\subsection*{Coalescence length of a velocity-modulated tin droplet train: what moves it, and which way}

\paragraph{The question.}
A nozzle emits equal tin microdroplets at equal time intervals, $N=20$ of them in each modulation period $1/f$, with $f=50$~kHz. The mean speed is $u_0=80$~m/s. The emission speed at time $t$ is $u_0+\delta u\,\sin(2\pi f t)$, with an assumed amplitude $\delta u=1$~m/s. The droplets are treated as points that feel no force between collisions and stick together when they meet. The emission times lie symmetrically about $t=0$, where the speed rises through $u_0$; this instant is the converging node. For $N\ge 2$ and $\delta u\ll u_0$, the droplets of one period have become a single drop at the distance
\begin{equation}
L=\frac{u_0^2\,(1-1/N)}{2f\,\delta u\,\sin(\pi/N)}
\label{eq:L}
\end{equation}
from the nozzle. With the values above, $L=389$~mm.

Six changes are made, each starting again from this base case:
\begin{enumerate}
\item $\delta u$ is doubled.
\item $u_0$ is raised to 100~m/s.
\item $N$ is raised to 40 at fixed $f$.
\item $f$ is raised to 100~kHz, first at fixed $N$, then at fixed microdroplet rate $Nf$.
\item All emission times are shifted by half a microdroplet interval relative to the modulation.
\item The sine is replaced by a linear ramp with the same extreme speeds $u_0\pm\delta u$.
\end{enumerate}
Does the single drop form earlier or later, and by what factor? The first four comments supply the steps behind (\ref{eq:L}); the others answer the question.

\subsection*{Comments on the result}

\paragraph{On ``symmetrically about the node''.}
Number the droplets of one period $j=1,\dots,N$ in order of emission. Their emission times and phases are
\begin{equation}
t_j=\frac{1}{Nf}\left(j-\frac{N+1}{2}\right),\qquad \theta_j=2\pi f t_j .
\label{eq:times}
\end{equation}
The outermost phases are $\pm\pi(1-1/N)$, half a microdroplet interval inside the diverging nodes at $\pm\pi$. Since $\sin[\pi(1-1/N)]=\sin(\pi/N)$, the outermost droplets differ from the mean speed by $\delta u\sin(\pi/N)$, and not by $\delta u$. This is where the sine in (\ref{eq:L}) comes from.

\paragraph{On ``$\delta u\ll u_0$''.}
Let $y$ be the position relative to a point that leaves the nozzle at $t=0$ with speed $u_0$. Droplet $j$ has
\begin{equation}
y_j=-u_0t_j+\delta u\,\sin\theta_j\,(t-t_j)\simeq -u_0t_j+\delta u\,\sin\theta_j\;t .
\label{eq:y}
\end{equation}
The dropped term is at most a fraction $\delta u/u_0$ of the first one. Early droplets ($t_j<0$) are ahead and slow; late droplets are behind and fast. Both kinds approach $y=0$, and for $\theta_j\neq0$ they reach it at
\begin{equation}
t=\frac{u_0}{2\pi f\,\delta u}\;\frac{\theta_j}{\sin\theta_j}.
\label{eq:arrival}
\end{equation}
Because $\theta/\sin\theta\ge1$, no arrival precedes $u_0/(2\pi f\,\delta u)$. The last emission of the period comes before $1/(2f)$. All droplets are therefore in flight before the first merger if $\delta u<u_0/\pi$, which the premise ensures.

\paragraph{On ``the outermost pair is last''.}
The outermost droplets have the longest way to go, but the speed of approach is not monotonic in phase, so the order of arrival needs a proof. It follows from
\begin{equation}
\frac{d}{d\theta}\,\frac{\theta}{\sin\theta}
=\frac{\sin\theta-\theta\cos\theta}{\sin^2\theta}
=\frac{1}{\sin^2\theta}\int_0^{\theta}s\,\sin s\;ds>0
\qquad(0<\theta<\pi).
\label{eq:mono}
\end{equation}
Inner droplets arrive first. Nor do two droplets on the same side meet on the way. Their separation is linear in time and has the same sign at $t=0$ and when the inner one arrives, so it does not vanish in between. Droplets of neighbouring periods do not meet either: each starts within $u_0/(2f)$ of its own centre and moves towards that centre.

\paragraph{On ``merge inelastically''.}
The phases $\theta$ and $-\theta$ arrive at $y=0$ together, with equal masses and opposite relative velocities. Each pair adds mass to the central drop and no relative momentum, so the drop stays at $y=0$ and (\ref{eq:arrival}) remains valid for the droplets still under way. For odd $N$ the droplet with $\theta=0$ is the seed; for even $N$ the innermost pair forms it. Putting $\theta=\pi(1-1/N)$ into (\ref{eq:arrival}) and multiplying by $u_0$ gives (\ref{eq:L}).

For even $N$ the innermost phases are $\pm\pi/N$. That pair has the same relative speed as the outermost pair and a distance smaller by the factor $N-1$. The first merger therefore occurs at
\begin{equation}
L_1=\frac{L}{N-1}=\frac{u_0^2}{2Nf\,\delta u\,\sin(\pi/N)},
\label{eq:first}
\end{equation}
which is 20.5~mm in the base case. Coalescence extends from $L_1$ to $L$.

\subsection*{Comments on the changes}

\paragraph{1. Twice the amplitude.}
\emph{Reasoning.} The starting distances in (\ref{eq:y}) stay the same and every relative speed doubles. Each merger takes place after half the time, while the train moves on at the same mean speed. The single drop forms earlier.

\emph{Calculation.} By (\ref{eq:L}), $L\propto1/\delta u$. The length falls by the factor $1/2$, to 194~mm.

\paragraph{2. A faster train.}
\emph{Reasoning.} The emission times are fixed, so the droplets start farther apart in proportion to $u_0$. The closing speeds, set by $\delta u$, are unchanged, and the time to merge grows in proportion to $u_0$. During this longer time the train also travels faster. Two powers of $u_0$ act in the same direction, and the single drop forms farther from the nozzle.

\emph{Calculation.} At fixed $N$, small changes obey
\begin{equation}
\frac{dL}{L}=2\,\frac{du_0}{u_0}-\frac{df}{f}-\frac{d(\delta u)}{\delta u}.
\label{eq:sens}
\end{equation}
For the finite step to 100~m/s the factor is the square of the speed ratio, 1.56, and $L=607$~mm. The answer depends on what is held fixed. If the relative depth $\delta u/u_0$ is kept instead of $\delta u$, one power cancels and the factor is 1.25.

\paragraph{3. More microdroplets per period.}
\emph{Reasoning.} Neighbours are now closer together, which suggests earlier coalescence. But neighbours near the converging node also differ less in speed, and the two effects nearly compensate in the first merger. The last merger is decided elsewhere. The outermost droplets are emitted closer to the diverging nodes, where the relative speed goes to zero, and they start slightly farther from the centre. Both facts delay them, so $L$ increases.

\emph{Calculation.} With $\sin(\pi/N)=2\sin(\pi/2N)\cos(\pi/2N)$, doubling $N$ gives
\begin{equation}
\frac{L(2N)}{L(N)}=\frac{2N-1}{N-1}\,\cos\frac{\pi}{2N}.
\label{eq:double}
\end{equation}
From $N=20$ to 40 the factor is 2.05, and $L=795$~mm. The first merger moves the other way, from 20.46~mm to 20.39~mm. Finer division thus stretches the zone of coalescence at both ends.

\paragraph{4. Twice the modulation frequency.}
\emph{Reasoning.} At fixed $N$ the phases, and with them the relative speeds, are unchanged, while all starting distances are halved. The length is halved. This case requires twice as many microdroplets per second. If their rate $Nf$ is fixed instead, $N$ drops to half its value. The outermost droplets then lie farther in phase from the diverging nodes and approach the centre faster. The length must fall below one half of its base value.

\emph{Calculation.} At fixed $N$, $L=194$~mm. At fixed $Nf$ the number per period is 10, and the factor $1/2$ is multiplied by the inverse of (\ref{eq:double}), taken at this smaller number:
\begin{equation}
\frac{L_{\mathrm{new}}}{L}=\frac12\;\frac{N/2-1}{(N-1)\cos(\pi/N)} ,
\label{eq:rate}
\end{equation}
where $N$ is the base value. The factor is 0.240, less than one quarter, and $L=93.2$~mm.

\paragraph{5. A shift by half a microdroplet interval.}
\emph{Reasoning.} For even $N$ the phases become $2\pi k/N$ with $k=-N/2+1,\dots,N/2$. One droplet now sits on the converging node and one, $k=N/2$, on the diverging node. The latter has exactly the mean speed. The others form symmetric pairs around the droplet at $\theta=0$, so the drop they build also moves at the mean speed. The droplet on the diverging node stays midway between two such drops and never joins either. The length for complete coalescence becomes infinite, although the collection of all the other droplets ends earlier than before.

\emph{Calculation.} The last pair has $|\theta|=\pi(1-2/N)$. Equation (\ref{eq:arrival}) gives
\begin{equation}
L_{N-1}=\frac{u_0^2\,(1-2/N)}{2f\,\delta u\,\sin(2\pi/N)} .
\label{eq:shift}
\end{equation}
This is 186~mm, less than half the base length. Beyond it, each period contains one drop with 95\% of the mass and one microdroplet with the rest.

\paragraph{6. A ramp instead of a sine.}
\emph{Reasoning.} Let the emission speed be $u_0+2\,\delta u\,f t$ for $|t|<1/(2f)$, repeated in every period, with the emission times of (\ref{eq:times}). The relative speed is now proportional to the starting distance. All droplets need the same time to reach the centre. The outermost ones no longer lag, so the last merger comes earlier. The slope at the converging node is smaller than that of the sine by the factor $\pi$, so the first merger comes later.

\emph{Calculation.} Setting $-u_0t_j+2\,\delta u\,f t_j\,t=0$ gives one time for all $j$, and
\begin{equation}
L_{\mathrm{ramp}}=\frac{u_0^2}{2f\,\delta u},\qquad
\frac{L_{\mathrm{ramp}}}{L}=\frac{\sin(\pi/N)}{1-1/N},\qquad
\frac{L_{\mathrm{ramp}}}{L_1}=N\sin\frac{\pi}{N}.
\label{eq:ramp}
\end{equation}
The single drop forms at 64~mm, which is 0.165 times the base length and 3.13 times the distance of the first merger under the sine. The extended zone of coalescence has contracted to one point.

Under the sine, the distance at which a droplet reaches the centre rises steeply towards the diverging node, whereas under the ramp it is the same for every phase. Both are plotted against the emission phase $|\theta|/\pi$ for $u_0=80$~m/s, $f=50$~kHz and $\delta u=1$~m/s. The vertical lines mark the outermost droplets for $N=20$ and $N=40$; where they cross the sine curve, the single drop is complete.

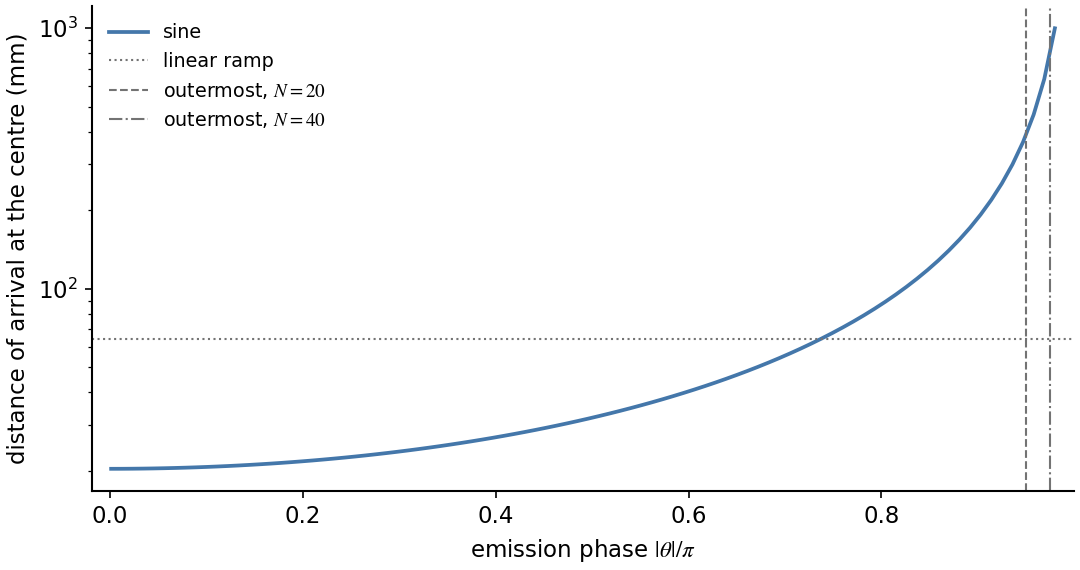

